Heat conduction in glasses has long been discussed in terms of a mean free path. In 1949 Kittel explained the conductivity of glasses by a phonon path that stays near the scale of the structural disorder. Testing such a path wave by wave requires a damping rate, and two kinds of experiment supply one: a spectrometer gives a linewidth at fixed wavevector $q$, while a time-resolved experiment follows the decay of a coherent wave. The two results can be compared only if both sides agree on what "width" and "lifetime" mean, and here a factor of two can decide whether a vibration counts as a propagating wave.

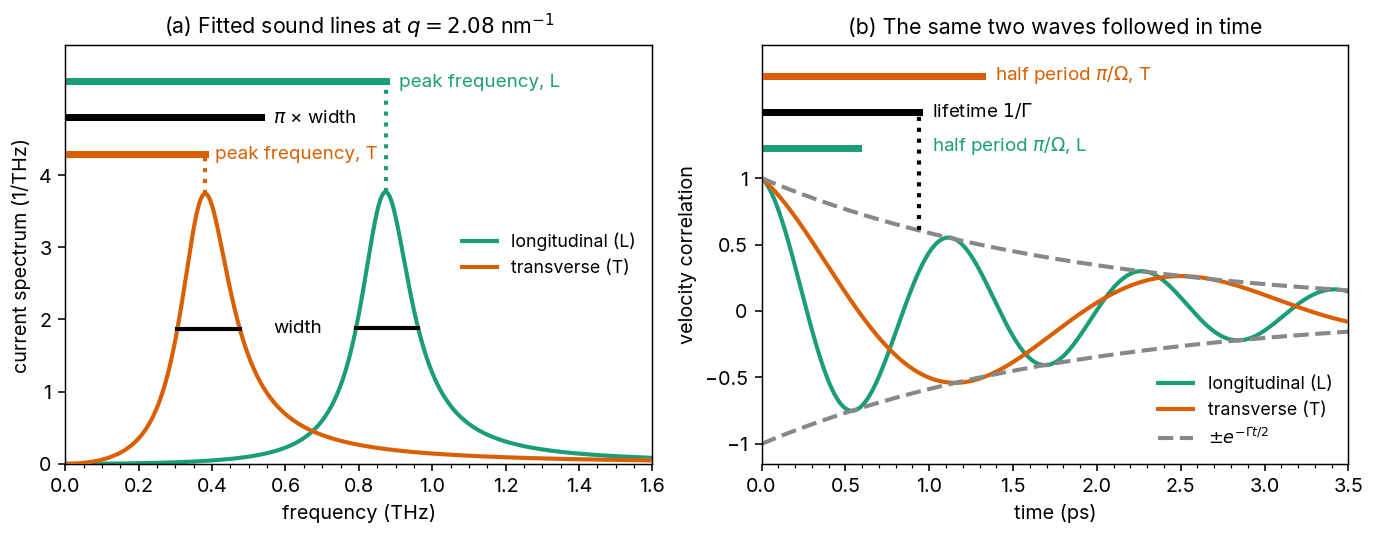

The lines are damped-oscillator fits to the harmonic vibrations of a model glass, a two-dimensional packing of soft repulsive disks. Panel (b) shows the velocity correlations that follow from the same fits. It therefore serves as a dictionary between the two kinds of measurement, not as an independent test of the fits.

Start with the time record. Two successive teal maxima, near 1.1 and 2.25 ps, have heights of about 0.55 and 0.30. The amplitude therefore decays at a rate

$$\frac{\ln(0.55/0.30)}{1.15\ \text{ps}} \approx 0.53\ \text{ps}^{-1}.$$

For a damped oscillator this rate is $\Gamma/2$, where $\Gamma$ is the full width at half maximum in angular frequency. Dividing the rate by $\pi$ gives the full width in ordinary frequency, about 0.17 THz. Compare that with the black bar across the teal peak in panel (a), then with the one across the orange peak. One grey envelope serves both waves because the two bars are so nearly equal.

The lifetime marked in panel (b) is $1/\Gamma$, the decay time of the energy. Follow the black dotted line down to the envelope, read the height there and square it: the result is close to $1/e$. An experimenter who fits the amplitude would naturally quote $2/\Gamma$ instead, about 1.9 ps. Both numbers describe the same decay correctly.

The choice matters once the lifetime is compared with an oscillation. Ioffe and Regel argued in 1960, for electrons in semiconductors, that a mean free path shorter than the wavelength undermines the picture of a travelling wave. For vibrations, one common form of the criterion sets $1/\Gamma$ equal to half a period, $\pi/\Omega$, where $\Omega$ is the angular frequency of the undamped oscillator and also the position of the peak in panel (a). The bars at the top of each panel make this comparison, once in frequency and once in time. In both, the black bar lies between the coloured ones, but the colours change places, since a high frequency means a short half period. The two waves fall on opposite sides of the criterion although their damping is almost the same.

Now put the amplitude time of 1.9 ps in place of the black bar in panel (b). It outlasts the orange bar, and the transverse wave appears to pass. The same slip in panel (a) would be to use the half width at half maximum, which cuts the black bar to half its length and leaves it short of both peak frequencies. A disagreement between two laboratories about whether transverse sound survives at this wavevector could thus come entirely from definitions. The factor $\pi$ in the criterion is itself a convention for a gradual crossover, so a reported limit should state both the criterion and the decay time used.

With the definitions fixed, panel (a) also yields lengths. On a nearly linear branch the wave speed is $\Omega/q$, and the energy mean free path is

$$\ell=\frac{\Omega}{q\,\Gamma}=\frac{\pi}{q}\times\frac{\text{peak frequency}}{\pi\times\text{width}}.$$

The first factor is half a wavelength, 1.5 nm here. The second is the length of a coloured bar divided by that of the black one. This gives about 2.5 nm for the longitudinal wave and 1.1 nm for the transverse one.

For heat transport the contrast is sharper still. The kinetic diffusivity of a wave scales as speed times mean free path, hence as $\Omega^2/(q^2\Gamma)$. At common $q$ and nearly common $\Gamma$, the ratio between the two polarisations is the square of the ratio of their peak frequencies, $(0.87/0.38)^2\approx 5$. The smaller of these diffusivities is also the less trustworthy, because it assigns a free path to a wave that fades within half a wavelength. For such vibrations, the approach of Allen and Feldman, which obtains a diffusivity from the modes themselves without assuming a free path, is the safer one.

The time-resolved experiment must also follow the right quantity. In this harmonic model no mode ever loses energy. What decays in panel (b) is the part of the motion that still resembles the launched plane wave, as frozen disorder turns it into other patterns. A measurement of how long the modes stay populated would find no decay here at all, however broad the lines in panel (a). In a warm glass, anharmonicity makes that population time finite, but it remains a different quantity. The partner of the linewidth at fixed $q$ is the decay of the coherent wave.